## Misfit relief by 60° dislocations on Si(110)

**Question.** A cubic Si$_{1-x}$Ge$_x$ layer with $x$ = 0.2 lies on an unstrained Si(110) substrate. Straight, evenly spaced 60° dislocations run along $[1\bar10]$. They glide on (111), have Burgers vector $\tfrac{a_s}{2}[10\bar1]$ up to sign, and all relieve the compression.

Assume a substrate lattice parameter $a_s$ = 0.54 nm and a misfit $f=(a_l-a_s)/a_l=kx$, where $a_l$ is the relaxed layer's lattice parameter and the coefficient $k$ = 0.04 is also assumed.

1. What fraction $\cos\lambda$ of the Burgers vector relieves misfit?
2. What spacing $p_0$ removes the mean strain along [001]?
3. What mean strains remain if the spacing is $p$ = 100 nm?

---

**Answer.**

**1. The useful fraction**

Let $\hat u$ be the line direction, $\hat n$ the interface normal and $\hat s$ the in-plane direction normal to the line. The misfit-relieving component is the one along $\hat s$, so $\cos\lambda=|\mathbf b\cdot\hat s|/b$.

The line is the intersection of the glide plane and the interface. If these planes meet at angle $\phi$, the glide plane contains $\hat u$ and $\hat t=\cos\phi\,\hat s+\sin\phi\,\hat n$. With suitable signs of the axes, a 60° dislocation has

$$\frac{\mathbf b}{b}=\frac12\hat u+\frac{\sqrt3}{2}\hat t
\quad\Rightarrow\quad
\boxed{\cos\lambda=\frac{\sqrt3}{2}\cos\phi}$$

The angle follows from the plane normals. For (110) and (111), $\cos\phi=2/\sqrt6$, so $\cos\lambda=1/\sqrt2$. The same formula gives, for inclined {111} planes:

| Interface | Glide plane | $\phi$ (degrees) | $\cos\lambda$ |
|---|---|---:|---:|
| (001) | (111) | 54.7 | 0.500 |
| (111) | $(11\bar1)$ | 70.5 | 0.289 |
| (110) | (111) | 35.3 | 0.707 |

As a direct check on (110), $\hat s=[001]$. The Burgers vector has length $b=a_s/\sqrt2$ and a component of magnitude $a_s/2$ along [001]. Their ratio is again $1/\sqrt2$.

**2. Spacing for zero mean strain along [001]**

Measure strain relative to the relaxed layer, with compression negative. In each width $p$, one dislocation removes layer material that occupied a width $b\cos\lambda$ at the substrate's lattice spacing. The remaining material has relaxed width

$$L=(p-b\cos\lambda)\frac{a_l}{a_s}=\frac{p-b\cos\lambda}{1-f},$$

but it occupies width $p$. Its mean strain is therefore

$$\varepsilon_{001}=\frac pL-1=\frac{b\cos\lambda/p-f}{1-b\cos\lambda/p}.$$

Setting this to zero gives

$$p_0=\frac{b\cos\lambda}{f}.$$

Here $b$ = 0.382 nm, $b\cos\lambda$ = 0.270 nm and $f$ = 0.800 %. Thus

**$p_0$ = 0.270 nm / (0.800 %) = 33.8 nm.**

At equal $b$ and $f$, $p_0$ is proportional to $\cos\lambda$. One array on (110) can therefore be spaced $\sqrt2$ times as widely as one on (001) to remove the strain normal to its own lines.

**3. Remaining strains**

At $p$ = 100 nm, the ratio $b\cos\lambda/p$ is 0.270 nm / 100 nm = 0.270 %. The strain formula then gives

**$\varepsilon_{001}$ = −0.531 %.**

The layer is still compressed along [001]. Along $[1\bar10]$, parallel to the lines, the array removes no layer length. The strain there keeps its coherent value $a_s/a_l-1=-f$:

**$\varepsilon_{1\bar10}$ = −0.800 %.**

These strains and spacings belong to the model with the assumed $a_s$ and $k$; the orientation factors follow from the cubic geometry alone.

The remaining strains of part 3 are plotted against the dislocation spacing $p$, with $x$ = 0.2, $a_s$ = 0.54 nm and $k$ = 0.04 held fixed. Along [001] the layer is in tension below $p_0$ and in compression above it, and the strain approaches the coherent value $-f$ as the dislocations move apart. Along $[1\bar10]$ the strain has that value at every spacing.

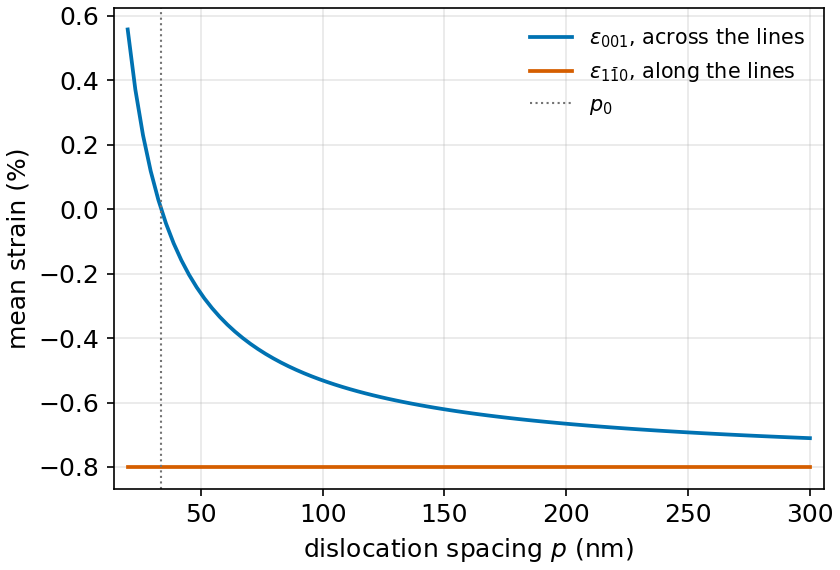

